Dear colleague,

The argument below, which denies your PbSnTe junction a mid-gap state, is **wrong**: it interchanges the limit of a large box with the limit of large $\beta$. After fixing the model I give you the argument, then the repair.

### The model

I describe motion normal to the interface by the two-band Hamiltonian

$$H_D=\begin{pmatrix}0&A^\dagger\\ A&0\end{pmatrix},\qquad A=\gamma\frac{d}{dx}+W(x),$$

where the signed half-gap $W$ equals $W_1$ for $x<0$ and $W_2$ for $x>0$. Your half-gaps are $a$ = 50 meV and $b$ = 100 meV. I assume inverted bands, $W_1=-a$ and $W_2=b$, aligned gap centres, and a common velocity $v$ with $\gamma=\hbar v$ = 300 meV nm. All results belong to this model.

The diagonal blocks of $H_D^2$ are the partners $H_-=A^\dagger A$ and $H_+=AA^\dagger$:

$$H_\mp=-\gamma^2\frac{d^2}{dx^2}+W^2\mp\gamma g\,\delta(x),\qquad g=W_2-W_1 .$$

Their eigenvalues $\epsilon$ are squared energies, so the formal inverse temperature $\beta$ has the unit meV$^{-2}$ and is unrelated to the temperature of your sample. To define traces, I make the wave functions of both partners vanish at $x=\pm L$ and set

$$\Delta_L(\beta)=\mathrm{Tr}\left[e^{-\beta H_-}-e^{-\beta H_+}\right],\qquad \Delta(\beta)=\lim_{L\to\infty}\Delta_L(\beta),\qquad \mathcal I=\lim_{\beta\to\infty}\Delta(\beta). \tag{1}$$

Here $\Delta(\beta)$ is the temperature-dependent Witten index. When both half-gaps are nonzero, the continuum starts above zero, and $\mathcal I$ is the number of normalisable zero modes of $H_-$ minus that of $H_+$.

### The wrong attempt

**Step 1.** In the box, an eigenfunction of $H_-$ obeys $\epsilon\|\psi\|^2=\|A\psi\|^2$. A zero level requires $A\psi=0$, and a solution of this first-order equation that vanishes at a wall vanishes everywhere. The same holds for $H_+$ with $A^\dagger$. All box levels are therefore positive.

**Step 2.** The box spectra are discrete, so $\Delta_L(\beta)\to0$ as $\beta\to\infty$, for every $L$.

**Step 3.** Since this zero does not depend on $L$, it survives in the infinite system:

$$\mathcal I=\lim_{L\to\infty}\lim_{\beta\to\infty}\Delta_L(\beta)=0\qquad\textbf{(wrong)}.$$

**Step 4.** On the whole line, the solutions of $A\psi=0$ and $A^\dagger\psi=0$ are $\exp(\mp\int_0^xW\,dx'/\gamma)$. Their product is 1, so at most one is normalisable. With $\mathcal I=0$ neither is, and the junction has no mid-gap state **(wrong)**.

### The symptom

The attempt never used the signs of $W_1$ and $W_2$, yet these decide whether the functions in Step 4 decay. For your junction,

$$\psi_0(x)=\sqrt{\frac{2ab}{\gamma(a+b)}}\times\begin{cases}e^{ax/\gamma},&x<0,\\ e^{-bx/\gamma},&x>0,\end{cases}$$

has unit norm and satisfies $A\psi_0=0$. It is a mid-gap state with decay lengths of 6.0 nm and 3.0 nm, and it contradicts the conclusion directly.

### The faulty line

Steps 1 and 2 are correct. Step 3 reverses the order of limits in (1). To see what this loses, follow the lowest box level $\epsilon_0$ of $H_-$. Define

$$\kappa_j=\sqrt{W_j^2+z},\qquad K(z)=\sum_{j=1,2}\kappa_j\coth\frac{\kappa_jL}{\gamma}. \tag{2}$$

On each side, the solution of $(H_-+z)\psi=0$ that vanishes at the wall is proportional to $\sinh[\kappa_j(L-|x|)/\gamma]$. Continuity and the jump condition $\gamma[\psi'(0^+)-\psi'(0^-)]=-g\psi(0)$ give $K(-\epsilon_0)=g=a+b$. For large $L$, expansion to first order in $\epsilon_0$ and in the exponentials yields

$$\epsilon_0\simeq\frac{4ab}{a+b}\left(a\,e^{-2aL/\gamma}+b\,e^{-2bL/\gamma}\right). \tag{3}$$

The walls have lifted the zero mode by an amount that vanishes as they recede.

The difference $H_+-H_-=2\gamma g\,\delta(x)$ is positive and of rank one, so the levels of the partners interlace, beginning with $\epsilon_0$. Thus $\Delta_L$ is an alternating series of non-increasing terms. Because $a<b$, no level of $H_+$ lies below $a^2$, and

$$e^{-\beta\epsilon_0}-e^{-\beta a^2}\le\Delta_L(\beta)\le e^{-\beta\epsilon_0}. \tag{4}$$

There is a plateau at 1 for $1/a^2\ll\beta\ll1/\epsilon_0$, and by (3) its upper end grows exponentially with $L$. The convergence in Step 2 is therefore not uniform in $L$. Taking $\beta\to\infty$ first runs off the plateau in every box, whereas taking $L\to\infty$ first makes the plateau endless.

The plot below shows this for your half-gaps, comparing $\Delta(\beta)$, derived in (7), with the upper bound $e^{-\beta\epsilon_0}$ for two assumed box sizes, $L$ = 30 nm and 60 nm. By (4), the bound practically equals $\Delta_L$ once $\beta\gg1/a^2$. Each box curve falls to zero near $\beta=1/\epsilon_0$, later for the larger box, while $\Delta$ rises to 1 and stays there.

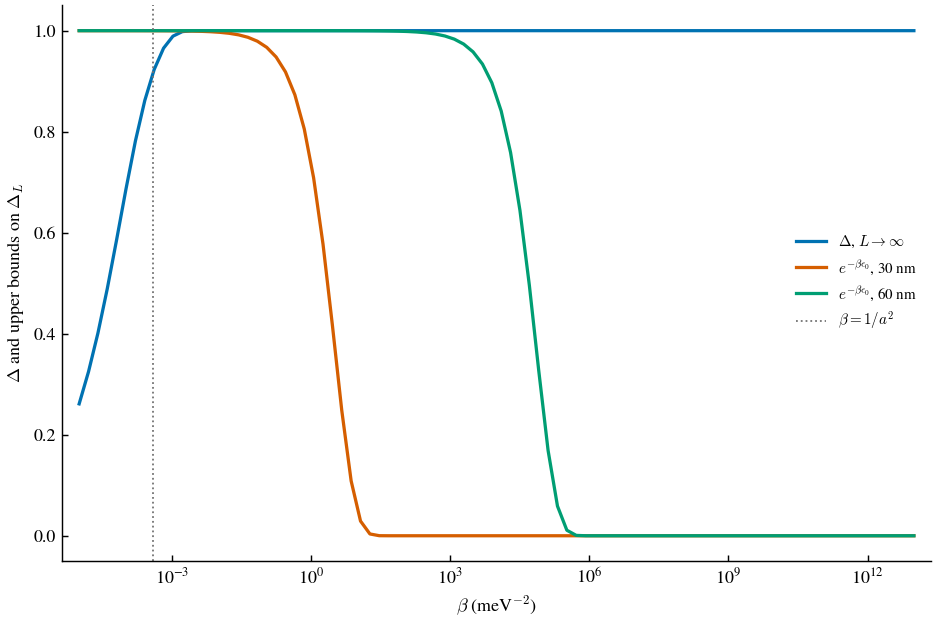

### The mended derivation

I keep $\beta$ finite and work with the Laplace transform, for $z>0$:

$$S_L(z)=\int_0^\infty e^{-\beta z}\Delta_L(\beta)\,d\beta=\mathrm{Tr}\,[G_--G_+],\qquad G_\mp=(H_\mp+z)^{-1}.$$

Let $G_0$ be the resolvent without the delta term, and let $|0\rangle$ denote the position $x=0$. Matching the same hyperbolic sines to a unit source gives $\langle0|G_0|0\rangle=1/(\gamma K)$. The rank-one perturbation then sums to

$$G_\mp=G_0\pm\frac{\gamma g\,G_0|0\rangle\langle0|G_0}{1\mp g/K}.$$

Since $\langle0|G_0^2|0\rangle=-\partial_z\langle0|G_0|0\rangle=K'/(\gamma K^2)$, the trace is

$$S_L(z)=\frac{2gK'}{K^2-g^2}=\frac{d}{dz}\ln\frac{K-g}{K+g}. \tag{5}$$

Now let $L\to\infty$ at fixed $z$. Then $K\to\kappa_1+\kappa_2$ and $K'\to K/(2\kappa_1\kappa_2)$. In this limit $(W_2\kappa_1-W_1\kappa_2)(K^2-g^2)=2zgK$, so that

$$S_\infty(z)=\frac1{2z}\left(\frac{W_2}{\kappa_2}-\frac{W_1}{\kappa_1}\right). \tag{6}$$

This limit can be passed through the inverse transform. By interlacing, $\Delta_L=\beta\int_0^\infty n_L(\epsilon)e^{-\beta\epsilon}d\epsilon$, where $n_L$, the difference between the numbers of levels below $\epsilon$, is 0 or 1. Hence $|\Delta_L|\le1$ and $|\partial_\beta\Delta_L|\le1/\beta$ for every $L$. The Arzelà–Ascoli theorem and the uniqueness of the Laplace transform then give convergence at each $\beta>0$.

The transform of $\operatorname{erf}(W_j\sqrt\beta)$ is $W_j/(z\kappa_j)$, and therefore

$$\boxed{\Delta(\beta)=\tfrac12\left[\operatorname{erf}(W_2\sqrt\beta)-\operatorname{erf}(W_1\sqrt\beta)\right]} \tag{7}$$

Reversing the sign of $W$ swaps the partners, so (7) holds for either sign of $g$.

The result extends to any smooth profile that equals $W_1$ and $W_2$ to the left and right of a finite interval. By the Jost–Pais formula, $S_\infty=\partial_z\ln(w_-/w_+)$, where $w_\mp$ is the Wronskian of the two solutions of $(H_\mp+z)\psi=0$ that equal $e^{\kappa_1x/\gamma}$ on the far left and $e^{-\kappa_2x/\gamma}$ on the far right, respectively. The operator $A$ maps the solutions for $H_-$ to those for $H_+$, with factors $W_1+\kappa_1$ and $W_2-\kappa_2$, and multiplies their Wronskian by $-z$. Hence $w_-/w_+=(\kappa_1+W_1)(\kappa_2-W_2)/z$, whose logarithmic derivative is again (6).

For $W_1<0<W_2$, the integral representation of the complementary error function turns (7) into

$$\Delta(\beta)=1+\int_0^\infty\delta\rho(\epsilon)\,e^{-\beta\epsilon}d\epsilon,\qquad \delta\rho(\epsilon)=-\sum_{j=1,2}\frac{|W_j|\,\theta(\epsilon-W_j^2)}{2\pi\epsilon\sqrt{\epsilon-W_j^2}},$$

with $\theta$ the unit step. The 1 is the zero mode. All dependence on $\beta$ comes from $\delta\rho$, the continuum density of states of $H_-$ minus that of $H_+$, in which each threshold carries a total weight of $-1/2$.

### The size of the error

For your half-gaps, (7) gives $\Delta$ = 0.682 at $\beta^{-1/2}$ = 100 meV and $\Delta$ = 0.919 at $\beta^{-1/2}$ = 50 meV. The limit is $\mathcal I=1$ instead of 0: the attempt loses the whole interface state.

The table shows the two orders of limits for two assumed box sizes. I solve $K(-\epsilon_0)=g$ and use $e^{-\beta\epsilon_0}$, which by (4) exceeds $\Delta_L$ by at most 1.4 × 10⁻¹¹ in these entries. The last row comes from (7).

| $L$ (nm) | $\epsilon_0$ (meV²) | $\Delta_L$ at $\beta^{-1/2}$ = 10 meV | $\Delta_L$ at $\beta^{-1/2}$ = 0.2 meV |
|---|---|---|---|
| 30 | 0.303 | 0.9970 | 0.0005 |
| 60 | 1.37 × 10⁻⁵ | 1.0000 | 0.9997 |
| $\infty$ | 0 | 1.0000 | 1.0000 |

The attempt moves to the right along a row before moving down, while definition (1) moves down first. Doubling the smaller box extends the plateau in $\beta$ by a factor of 2.2 × 10⁴.

If you close the smaller gap, $W_1=0$, Steps 1 and 2 still hold and the attempt still returns 0. Equation (7) instead gives $\Delta=\tfrac12\operatorname{erf}(W_2\sqrt\beta)$, which tends to $+1/2$ for $W_2=b$ and to $-1/2$ for $W_2=-b$. Neither function in Step 4 is then normalisable, so this error of one half lies entirely in the continuum, which now reaches down to zero energy.